# Tertiary pyroelectric polarisation of a free, unevenly heated plate

A plate of a polar crystal has its $c$ axis (axis 3, coordinate $z$) normal to its faces at $z=\pm L/2$. Its temperature exceeds that of a uniform, stress-free reference state by $\theta(z)$. The hot layers try to expand more than the cold ones, the mismatch creates stress, and the stress creates polarisation through the piezoelectric effect. This last contribution is the tertiary pyroelectric polarisation, written $P_3^{\rm t}$ below.

**Conventions and premises**

- The crystal has the wurtzite structure, point group $C_{6v}$. Indices follow Voigt notation, $T_i$ is stress (tension positive) and $S_i$ is strain.
- Faces and rim are free of traction. The plate is much wider than thick, and all results refer to its interior, away from the rim, where stress and strain depend on $z$ alone.
- Deflections are small, inertia is omitted, and material coefficients are constant. Heat produced by deformation is omitted.
- Mobile carriers keep the internal field at $E_3=0$, except in Problem 5, which treats an insulating plate.
- An overbar is a thickness average: $\bar\theta=\frac1L\int_{-L/2}^{L/2}\theta\,dz$.

The plane normal to $c$ is elastically isotropic and $\theta$ depends on $z$ alone, so $T_1=T_2$ and $S_1=S_2$. The shear stresses are zero. Equilibrium then gives $dT_3/dz=0$, and the free faces set $T_3=0$. The constitutive relations become

$$S_1=(s_{11}+s_{12})T_1+\alpha_1\theta,\qquad P_3=p\,\theta+2d_{31}T_1 .$$

Here $s_{ij}$ are compliances at constant field, $\alpha_1$ is the in-plane expansion coefficient, and $p$ is the pyroelectric coefficient at constant stress and field. The term $p\,\theta$ contains the primary and secondary effects. The tertiary part is $P_3^{\rm t}=2d_{31}T_1$.

## Problem 1: The stiffness that resists thermal mismatch

Express $M=1/(s_{11}+s_{12})$ through the stiffnesses $C_{ij}$.

**Solution.** Let $e_i=S_i-\alpha_i\theta$ be the elastic strain, with $e_1=e_2$. The condition $T_3=0$ reads

$$2C_{13}e_1+C_{33}e_3=0\quad\Rightarrow\quad e_3=-\frac{2C_{13}}{C_{33}}e_1 .$$

Insert this in $T_1=(C_{11}+C_{12})e_1+C_{13}e_3$:

$$T_1=M e_1,\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .$$

The constitutive relation gives $e_1=(s_{11}+s_{12})T_1$, so this $M$ is the required reciprocal. It is the biaxial modulus of the plate, and

$$T_1=M\,(S_1-\alpha_1\theta).$$

## Problem 2: Which in-plane strains fit together?

Show that $S_1$ must be a linear function of $z$, whatever the shape of $\theta(z)$.

**Solution.** Write $S_1=S_2=S(z)$. Apart from a rigid motion, the in-plane displacements are $u_1=x_1S(z)$ and $u_2=x_2S(z)$. In the point group $C_{6v}$ neither a temperature change nor a field along $c$ produces shear strain, so zero shear stress means zero shear strain:

$$S_5=\frac{\partial u_1}{\partial z}+\frac{\partial u_3}{\partial x_1}=0
\quad\Rightarrow\quad \frac{\partial u_3}{\partial x_1}=-x_1S'(z).$$

Differentiate with respect to $z$. The left side becomes $\partial S_3/\partial x_1$, which is zero because $S_3$ depends on $z$ alone. The right side becomes $-x_1S''(z)$. Hence $S''=0$ and

$$S_1=A+Bz .$$

The constant $A$ is a uniform stretch. The constant $B$ describes bending, with

$$u_3=-\tfrac12B(x_1^2+x_2^2)+\int S_3\,dz,$$

so the plate takes a radius of curvature $1/|B|$.

## Problem 3: The stress in the free plate

Find $A$, $B$ and $T_1(z)$.

**Solution.** The rim transmits neither force nor bending moment. For the interior stress this gives two balances:

$$\int_{-L/2}^{L/2}T_1\,dz=0,\qquad \int_{-L/2}^{L/2}z\,T_1\,dz=0 .$$

From Problems 1 and 2, $T_1=M(A+Bz-\alpha_1\theta)$. The integral of $z$ over the thickness is zero, so the force balance fixes

$$A=\alpha_1\bar\theta .$$

The integral of $z^2$ is $L^3/12$, so the moment balance fixes

$$B=\frac{12\,\alpha_1}{L^3}\int_{-L/2}^{L/2}z'\theta(z')\,dz' .$$

Therefore

$$\boxed{T_1=T_2=\frac{\alpha_1}{s_{11}+s_{12}}\left[-\theta(z)+\bar\theta+\frac{12z}{L^3}\int_{-L/2}^{L/2}z'\theta(z')\,dz'\right]}$$

The second term in the bracket comes from free stretching and the third from free bending. A layer hotter than the stretch and bend can accommodate is in compression when $\alpha_1>0$.

## Problem 4: The tertiary polarisation and its shape

Write down $P_3^{\rm t}$. Which temperature profiles produce none? Evaluate it for a cubic polynomial.

**Solution.** Define the residual profile

$$\tilde\theta(z)=\theta-\bar\theta-\frac{12z}{L^3}\int_{-L/2}^{L/2}z'\theta(z')\,dz' .$$

Then

$$P_3^{\rm t}(z)=2d_{31}T_1=-2d_{31}M\alpha_1\,\tilde\theta(z).$$

For $\theta=t_0+t_1z+t_2z^2+t_3z^3$ the integrals give

$$\tilde\theta=t_2\left(z^2-\frac{L^2}{12}\right)+t_3\left(z^3-\frac{3L^2}{20}z\right).$$

The coefficients $t_0$ and $t_1$ have dropped out: uniform and linear profiles give no tertiary polarisation. Conversely, $\tilde\theta=0$ at every depth means that $\theta$ equals a constant plus a term linear in $z$. With nonzero $d_{31}$ and $\alpha_1$, the tertiary polarisation therefore vanishes throughout the plate for these profiles and no others.

The two balances of Problem 3 carry over directly:

$$\int_{-L/2}^{L/2}P_3^{\rm t}\,dz=0,\qquad\int_{-L/2}^{L/2}z\,P_3^{\rm t}\,dz=0 .$$

A continuous $P_3^{\rm t}$ that is not zero throughout must change sign at least twice. The zero average demands one change. If there were a single change, at $z_0$, the product $(z-z_0)P_3^{\rm t}$ would keep one sign and its integral could not vanish, contrary to the two balances.

There is a compact reading of the total polarisation:

$$P_3=p\,(\theta-\tilde\theta)+(p-2d_{31}M\alpha_1)\,\tilde\theta .$$

If the in-plane strain were held at zero, the stress would be $T_1=-M\alpha_1\theta$ and the pyroelectric coefficient would be $p-2d_{31}M\alpha_1$. The uniform and linear parts of the temperature thus act with the free coefficient, and the residual part acts with the in-plane clamped one.

## Problem 5: What do electrodes see on an insulating plate?

Now let the plate contain no free charge, so that a field $E_3(z)$ can exist inside. The faces carry thin electrodes that exert no force. Does the tertiary effect add to the short-circuit charge or to the open-circuit voltage?

**Solution.** Both relations gain a field term:

$$S_1=\frac{T_1}{M}+\alpha_1\theta+d_{31}E_3,\qquad D_3=\varepsilon E_3+p\,\theta+2d_{31}T_1 ,$$

where $\varepsilon$ is the permittivity at constant stress. Without free charge, $D_3$ is the same at every depth. Eliminate $E_3$:

$$S_1=\frac{T_1}{M_D}+\alpha_D\theta+\frac{d_{31}D_3}{\varepsilon},\qquad
\frac1{M_D}=\frac1M-\frac{2d_{31}^2}{\varepsilon},\qquad
\alpha_D=\alpha_1-\frac{d_{31}p}{\varepsilon}.$$

The last term of $S_1$ is uniform and is absorbed in $A$. The steps of Problem 3 then give

$$T_1=-M_D\,\alpha_D\,\tilde\theta .$$

The shape is unchanged, and $M$ and $\alpha_1$ are replaced by their values at constant $D_3$. In particular $\bar T_1=0$. Averaging the equation for $D_3$ over the thickness gives

$$D_3=\varepsilon\bar E_3+p\,\bar\theta .$$

- **Short circuit:** $\bar E_3=0$, so the electrode charge per area has magnitude $|p\,\bar\theta|$.
- **Open circuit, electrodes uncharged:** $D_3=0$, so the voltage has magnitude $|p\,\bar\theta|L/\varepsilon$.

Neither expression contains a tertiary term. In this uniform plate the tertiary polarisation redistributes the internal field but gives no net signal at the electrodes.

## Problem 6: A steady temperature ramp

Return to the field-free plate. Its temperature rises everywhere at the rate $\beta$, with heat entering through the faces. The thermal diffusivity is $D=\kappa/c_v$, where $\kappa$ is the conductivity along $z$ and $c_v$ the heat capacity per volume. Find $P_3^{\rm t}$ when (a) both faces are ramped equally and (b) the face at $z=L/2$ is ramped while the other is thermally insulated.

**Solution.** Insert $\theta=\beta t+f(z)$ in the heat equation $\partial\theta/\partial t=D\,\partial^2\theta/\partial z^2$. The result is $f''=\beta/D$, hence

$$\theta=\beta t+\frac{\beta}{2D}z^2+bz+a .$$

The face conditions determine $a$ and $b$:

$$\text{(a)}\quad\theta=\beta t+\frac{\beta}{2D}\left(z^2-\frac{L^2}{4}\right),$$

$$\text{(b)}\quad\theta=\beta t+\frac{\beta}{2D}\left[\left(z+\frac L2\right)^2-L^2\right].$$

By Problem 4, $a$, $b$ and $\beta t$ do not affect the residual profile. Both cases give

$$P_3^{\rm t}(z)=-\frac{d_{31}M\alpha_1\beta}{D}\left(z^2-\frac{L^2}{12}\right).$$

The largest temperature difference inside the plate is $\beta L^2/(8D)$ in case (a) and $\beta L^2/(2D)$ in case (b). It is four times larger in (b), yet the tertiary polarisation is the same. The additional difference belongs to a linear profile, which bends the plate with $B=\alpha_1\beta L/(2D)$ and leaves no stress.

The temperature dips four times as far below that of the ramped face in case (b) as in case (a), yet a single residual curve serves both. Plotted against $z/L$ are the established profiles $\theta-\beta t$ and their common residual $\tilde\theta$, all in units of $\beta L^2/D$. The residual is positive at the faces and negative in the middle, with one change of sign in each half of the plate.

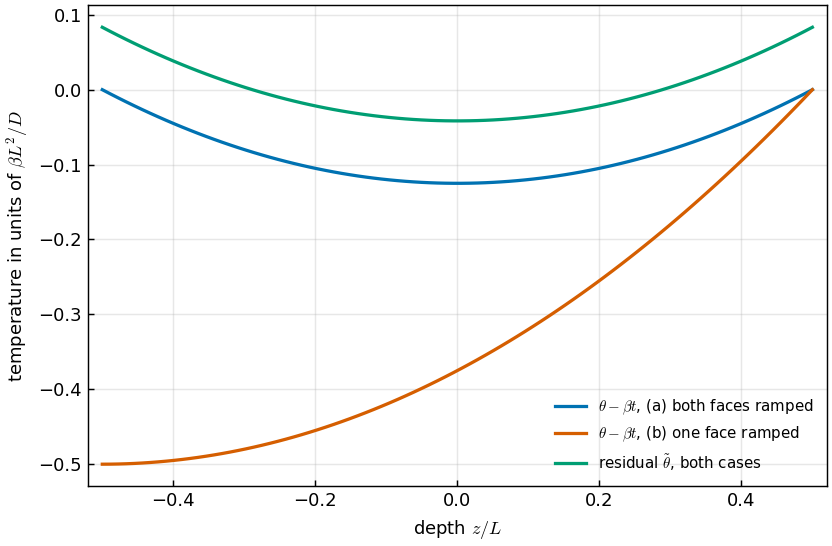

## Problem 7: How fast does the polarisation build up?

The plate starts at $\theta=0$, and both faces follow $\theta=\beta t$ from $t=0$. Find $P_3^{\rm t}$ at the faces as a function of time.

**Solution.** Add a transient $w(z,t)$ to profile (a). It obeys the heat equation, vanishes at both faces, and starts from $w(z,0)=\frac{\beta}{2D}(L^2/4-z^2)$. The Fourier series of this parabola is

$$\frac{L^2}{4}-z^2=\frac{8L^2}{\pi^3}\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)^3}\cos\frac{(2n+1)\pi z}{L}.$$

Mode $n$ decays as $e^{-(2n+1)^2t/\tau}$, with

$$\tau=\frac{L^2}{\pi^2D}.$$

The thickness average of mode $n$ is $2(-1)^n/[(2n+1)\pi]$ times its amplitude. The average transient is therefore proportional to

$$\Sigma(t)=\sum_{n=0}^{\infty}\frac{e^{-(2n+1)^2t/\tau}}{(2n+1)^4}.$$

The profile is symmetric, so its first moment is zero and the face value is $P_3^{\rm t}=2d_{31}M\alpha_1(\bar\theta-\theta_{\rm face})$. Profile (a) contributes $-\beta L^2/(12D)$ to $\bar\theta-\theta_{\rm face}$. At $t=0$ the transient cancels this contribution, which fixes its scale:

$$P_3^{\rm t}\left(\pm\tfrac L2,t\right)=-\frac{d_{31}M\alpha_1\beta L^2}{6D}\,g(t),\qquad g(t)=1-\frac{\Sigma(t)}{\Sigma(0)} .$$

The factor $g$ rises from 0 to 1 as the ramp profile becomes established.

## Problem 8: A ZnO plate in a fast ramp

A free $c$-cut ZnO plate with $L=$ 0.5 mm is heated equally on both faces at $\beta=$ 200 K/s. Find the stress, the tertiary polarisation and the build-up time.

**Data.** The compiled stiffnesses (Oses 2018) are $C_{11}=$ 207 GPa, $C_{12}=$ 117.7 GPa, $C_{13}=$ 106.1 GPa and $C_{33}=$ 209.5 GPa. They are taken as constant-field values. The compiled lattice thermal conductivity (Toher 2017, 300 K) is 60 W/(m K), taken for heat flow along $c$.

Three further parameters are assumed: $\alpha_1=$ 5 × 10⁻⁶ K⁻¹, $d_{31}=$ -5 × 10⁻¹² C/N and $c_v=$ 3 × 10⁶ J/(m³ K). The positive sense of axis 3 is the one in which $d_{31}$ has this sign. Results that use these parameters describe the model plate.

**Solution.** *Step 1: coefficients.* Problem 1 gives $M=$ 217 GPa. The diffusivity is $D=$ 2.00 × 10⁻⁵ m²/s. The coefficient that multiplies the residual temperature is

$$-2d_{31}M\alpha_1=\ $$

1.09 × 10⁻⁵ C/(m² K).

*Step 2: established ramp.* The formulas of Problem 6, with $T_1=P_3^{\rm t}/(2d_{31})$, give:

| Depth $z$ | $\theta-\theta_{\rm face}$ (K) | $T_1$ (MPa) | $P_3^{\rm t}$ (C/m²) |
|---|---|---|---|
| $0$ | −0.312 | 0.113 | −1.13 × 10⁻⁶ |
| $\pm L/4$ | −0.234 | 0.0283 | −2.83 × 10⁻⁷ |
| $\pm L/2$ | 0 | −0.226 | 2.26 × 10⁻⁶ |

The hotter faces are in compression and the cooler middle is in tension. The polarisation changes sign at $z=\pm L/\sqrt{12}$, which is 0.144 mm from the mid-plane.

*Step 3: charge supplied by the carriers.* With $E_3=0$, Gauss's law requires a free charge density $dP_3/dz$. Between the mid-plane and one face, the tertiary share of this charge is $P_3^{\rm t}(L/2)-P_3^{\rm t}(0)$ per area. It corresponds to 2.12 × 10⁹ elementary charges per cm².

*Step 4: build-up.* The slowest transient has $\tau=$ 1.27 ms. The face polarisation reaches the fraction 0.553 of its final value after 1 ms and the fraction 0.981 after 5 ms.

*Step 5: heating through one face.* If the other face is insulated, the established temperature difference grows to 1.25 K. The plate bends to a radius $1/|B|=$ 80.0 m. The stress and polarisation columns of the table stay as they are, because the curvature of the temperature profile is still $\beta/D$.